# Semidefinite relaxation gap on the smallest uncolourable clique

Take $k$ masks and $k+1$ features, every two of which lie too close together to share a mask. At least one pair must then share a mask, so the least number of conflicts is 1. If the masks are represented by vectors and the vectors are allowed to turn freely, the least cost drops to $(k+1)/(2k)$. This guide derives both numbers and the difference between them. At each **Predict** stop, write down an answer before reading on.

## 1. Premises and conventions

- There are $k\ge 2$ masks. Each feature is printed whole, on one mask.
- Two features *conflict* if their centre-to-centre distance is below the smallest distance permitted on one mask.
- The cost of an assignment is the number of conflicting pairs whose two members share a mask. Every such pair counts 1.
- There are $k+1$ features, and every pair of them conflicts. The conflict graph is therefore the complete graph on $k+1$ vertices, with $k(k+1)/2$ edges.

A complete graph on $k$ or fewer vertices can be coloured at zero cost by giving each vertex its own mask. The complete graph on $k+1$ vertices cannot, as the next step shows, so it is the smallest uncolourable clique.

## 2. The true minimum

**Predict.** What is the smallest cost, and which assignment reaches it?

*Lower bound.* With $k+1$ features on $k$ masks, the pigeonhole principle puts two features on the same mask. That pair conflicts, so the cost is at least 1.

*Attainment.* Put features $1,\dots,k$ on masks $1,\dots,k$, and put feature $k+1$ on mask 1. The one pair sharing a mask is $(1,k+1)$, so the cost is 1.

Hence
$$C_{\text{true}}=1 .$$

## 3. Vectors that stand for masks

We want $k$ unit vectors that treat all masks alike, so every two of them must have the same inner product $c$. How negative can $c$ be? For any $m\ge2$ unit vectors $w_1,\dots,w_m$ with common inner product $c$,
$$0\le\Big|\sum_{a=1}^m w_a\Big|^2=m+m(m-1)c ,$$
because the square contains $m$ terms $w_a\cdot w_a=1$ and $m(m-1)$ terms $w_a\cdot w_b=c$ with $a\neq b$. Therefore $c\ge-1/(m-1)$.

**Predict.** Can this limit be reached for every $m$? Try to build the vectors from the standard basis $e_1,\dots,e_m$ of $\mathbb R^m$.

Subtract the mean from each basis vector and rescale. With $\mathbf 1=e_1+\dots+e_m$, set
$$w_a=\sqrt{\frac{m}{m-1}}\Big(e_a-\frac1m\mathbf 1\Big).$$
Since $e_a\cdot\mathbf 1=1$ and $\mathbf 1\cdot\mathbf 1=m$, the products of the brackets are
$$\Big(e_a-\frac1m\mathbf 1\Big)\cdot\Big(e_b-\frac1m\mathbf 1\Big)=\delta_{ab}-\frac1m-\frac1m+\frac1m=\delta_{ab}-\frac1m .$$
Multiplying by $m/(m-1)$ gives
$$w_a\cdot w_a=1,\qquad w_a\cdot w_b=-\frac{1}{m-1}\quad(a\ne b).$$
The limit is reached. These vectors point to the corners of a regular simplex, and they sum to zero.

This construction will be used twice. For the masks, take $m=k$ and call the vectors $u_1,\dots,u_k$:
$$u_a\cdot u_b=-\frac1{k-1}\quad(a\neq b).$$

## 4. Turning an inner product into a conflict count

Let feature $i$ carry the vector $v_i$ of its mask. For a pair of features, the inner product $t=v_i\cdot v_j$ equals $1$ if they share a mask and $-1/(k-1)$ if they do not.

**Predict.** Which linear function $q(t)=\alpha t+\beta$ gives 1 in the first case and 0 in the second?

The two conditions are
$$\alpha+\beta=1,\qquad -\frac{\alpha}{k-1}+\beta=0 .$$
The second gives $\beta=\alpha/(k-1)$. Substituting this into the first gives $\alpha\,k/(k-1)=1$, so $\alpha=(k-1)/k$ and $\beta=1/k$. Thus
$$q(t)=\frac{1+(k-1)t}{k}.$$

The cost of a mask assignment is then
$$C=\sum_{i<j}\frac{1+(k-1)\,v_i\cdot v_j}{k},\qquad v_i\in\{u_1,\dots,u_k\}.$$
The sum runs over all pairs because all pairs conflict. So far nothing has been relaxed: this is the conflict count of Section 1 in another notation.

## 5. The relaxation

Now drop the demand that each $v_i$ be one of the $k$ mask vectors. Keep two of its consequences:
$$|v_i|=1,\qquad v_i\cdot v_j\ge-\frac1{k-1}\quad(i\neq j).$$
The vectors may lie in a real space of any finite dimension. Let $C_{\text{rel}}$ be the minimum of $C$ under these weaker conditions.

**Predict.** Is $C_{\text{rel}}$ above or below $C_{\text{true}}$?

Every mask assignment satisfies the weaker conditions and keeps its cost. The minimum is now taken over a set that contains all mask assignments, so
$$C_{\text{rel}}\le C_{\text{true}} .$$

*Why the problem is semidefinite.* Collect the inner products in the matrix $X_{ij}=v_i\cdot v_j$. It is symmetric and positive semidefinite, since $\sum_{ij}z_iX_{ij}z_j=|\sum_i z_iv_i|^2\ge0$ for all real $z_i$. Conversely, by the spectral theorem a symmetric positive semidefinite $X$ has a symmetric square root $V$ with $X=V^{\mathsf T}V$, and the columns of $V$ are vectors with the inner products $X_{ij}$. The relaxed problem is therefore
$$\text{minimise}\ \sum_{i<j}\frac{1+(k-1)X_{ij}}{k}\quad\text{subject to}\quad X\succeq0,\ \ X_{ii}=1,\ \ X_{ij}\ge-\frac1{k-1}\ (i\ne j).$$
The objective and the entrywise conditions are linear in $X$, and the remaining condition is semidefiniteness. This is a semidefinite program.

## 6. The lower bound on the relaxed cost

**Predict.** All pairs enter the cost with equal weight. Which single vector built from the $v_i$ contains the sum of all pair products?

It is the total $s=v_1+\dots+v_{k+1}$. Expanding its square gives
$$|s|^2=\sum_{i}|v_i|^2+2\sum_{i<j}v_i\cdot v_j=(k+1)+2\sum_{i<j}v_i\cdot v_j ,$$
and therefore
$$\sum_{i<j}v_i\cdot v_j=\frac{|s|^2-(k+1)}{2}.$$

Insert this into the cost. The constant term $1/k$ appears once for each of the $k(k+1)/2$ pairs:
$$C=\frac1k\left[\frac{k(k+1)}2+(k-1)\,\frac{|s|^2-(k+1)}2\right].$$
Collect the terms that do not contain $s$:
$$\frac{k(k+1)-(k-1)(k+1)}{2k}=\frac{(k+1)\big(k-(k-1)\big)}{2k}=\frac{k+1}{2k}.$$
The cost becomes
$$\boxed{\,C=\frac{k+1}{2k}+\frac{k-1}{2k}\,|s|^2\,}$$

This identity holds for any $k+1$ unit vectors. Since $|s|^2\ge0$ and $k\geq 2$,
$$C\ge\frac{k+1}{2k},$$
with equality exactly when $s=0$.

## 7. The bound is reached

A lower bound becomes the minimum once a permitted set of vectors attains it.

**Predict.** Which $k+1$ unit vectors sum to zero and also respect $v_i\cdot v_j\ge-1/(k-1)$?

Use the construction of Section 3 again, now with $m=k+1$. It gives $k+1$ unit vectors that sum to zero and satisfy
$$v_i\cdot v_j=-\frac1k\quad(i\neq j).$$
They are permitted, because $k>k-1>0$ implies $-1/k>-1/(k-1)$. As $s=0$, their cost equals the bound:
$$C_{\text{rel}}=\frac{k+1}{2k}.$$

A direct count confirms it. Each pair costs
$$q\!\left(-\frac1k\right)=\frac1k\left(1-\frac{k-1}{k}\right)=\frac1{k^2},$$
and $k(k+1)/2$ pairs at $1/k^2$ each add up to $(k+1)/(2k)$.

This relaxed solution spreads the conflict evenly: each pair carries the fraction $1/k^2$, where a mask assignment gives each pair 0 or 1.

## 8. The gap and its origin

Subtracting the two minima gives
$$C_{\text{true}}-C_{\text{rel}}=1-\frac{k+1}{2k}=\frac{k-1}{2k}.$$

**Predict.** The boxed identity also applies to mask assignments. What is $|s|^2$ for the best one?

In the assignment of Section 2, every mask vector occurs once and $u_1$ occurs a second time. The $k$ mask vectors sum to zero, which leaves $s=u_1$ and $|s|^2=1$. The identity then gives
$$C=\frac{k+1}{2k}+\frac{k-1}{2k}=1,$$
in agreement with Section 2. The gap is the term $\frac{k-1}{2k}|s|^2$ with $|s|^2=1$. Free vectors can cancel completely, while in the best mask assignment one unit vector is left over.

Two consequences follow.

**The ratio.** The true minimum exceeds the relaxed one by the factor
$$\frac{C_{\text{true}}}{C_{\text{rel}}}=\frac{2k}{k+1}=2-\frac2{k+1}.$$
It equals $4/3$ for two masks, increases with $k$, and tends to 2 as $k\to\infty$.

**Rounding up.** For $k\ge2$ we have $0<(k+1)/(2k)<1$. The cost of a mask assignment is an integer no smaller than $C_{\text{rel}}$, so it is at least 1. The relaxation underestimates the number of conflicts on this clique, yet it still proves that a conflict-free assignment does not exist.

## 9. Two masks: from vectors back to masks

For $k=2$ the mask vectors have inner product $-1$, so they are $u_1=u$ and $u_2=-u$, two opposite directions on a line. The relaxed problem has three unit vectors.

**Predict.** Is there any freedom left in the angles between the three optimal vectors?

Optimality requires $v_1+v_2+v_3=0$, hence $v_1+v_2=-v_3$. Squaring both sides gives $2+2\,v_1\cdot v_2=1$, so $v_1\cdot v_2=-1/2$. The same argument applies to the other pairs. Every angle is $2\pi/3$, and the optimal matrix $X$ is unique.

The cost $C$ of three unit vectors in a plane is plotted for $k=2$ against the angle $\theta$ by which $v_2$ and $v_3$ are turned away from a fixed $v_1$, one to each side. The two ends of the curve are mask assignments: all three features share a mask at $\theta=0$, and feature 1 is separated from the other two where $v_2=v_3=-v_1$. Between them the curve dips below the true minimum and reaches its lowest value, 0.75, at 120 degrees.

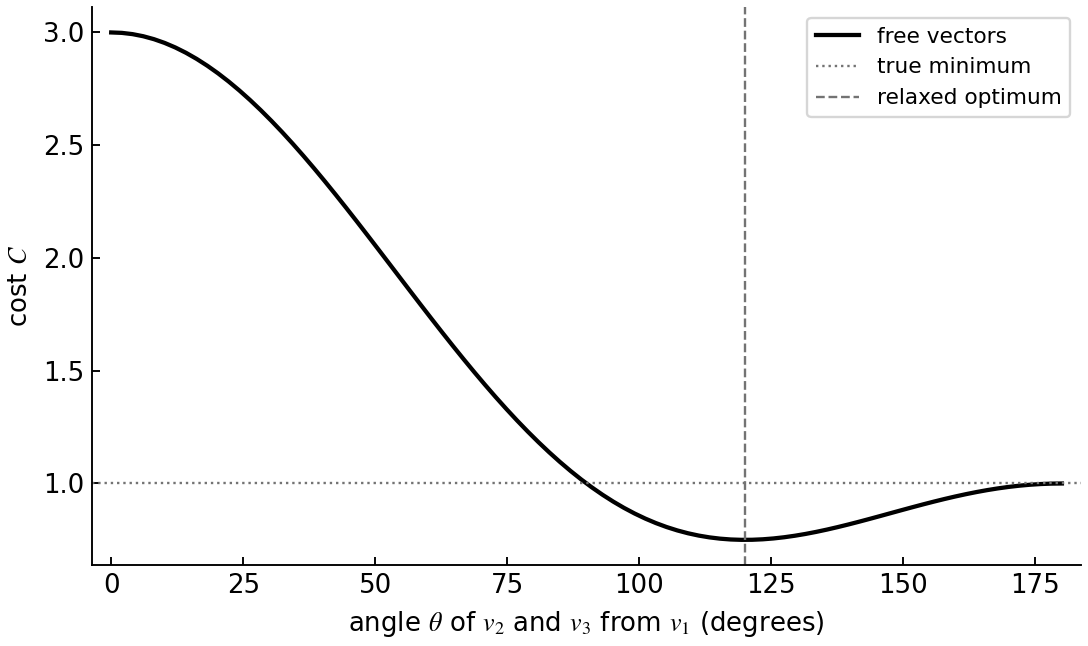

To recover masks, choose a vector $r$ in the plane of the $v_i$ that is perpendicular to none of them. Place feature $i$ on the first mask if $r\cdot v_i>0$ and on the second if $r\cdot v_i<0$. The three numbers $r\cdot v_i$ are nonzero and sum to $r\cdot s=0$, so they cannot all have the same sign. Two features go to one mask and one goes to the other. The resulting cost is 1, the true minimum.

## 10. Numerical illustration: three close contacts, two masks

Consider a model layout with three contacts. Contact A is at the origin, B is at (48, 0) nm and C is at (22, 44) nm. The smallest centre-to-centre distance permitted on one mask is an assumed 80 nm.

**Predict.** Which pairs conflict?

| Pair | Distance (nm) | Conflict |
|---|---|---|
| A–B | 48 | yes |
| A–C | 49.2 | yes |
| B–C | 51.1 | yes |

All three distances are below the permitted one. The conflict graph is a triangle, and the result applies with $k=2$.

*Mask assignments.* Exchanging the two masks leaves the cost unchanged, so four cases remain. Placing all three contacts on one mask costs 3. Separating A, B or C from the other two costs 1 in each case. The true minimum is 1.

*Relaxation.* The optimal vectors stand at angles of 120 degrees to one another. Each pair then costs $1/k^2$, which is 0.25, and the three pairs together cost 0.75. This is the value of $(k+1)/(2k)$.

*Gap.* The difference between the true and the relaxed minimum is 0.25 conflicts, equal to $(k-1)/(2k)$. Rounding the relaxed cost up to the next integer gives 1: with two masks, one pair of these contacts must share a mask closer together than the assumed limit permits.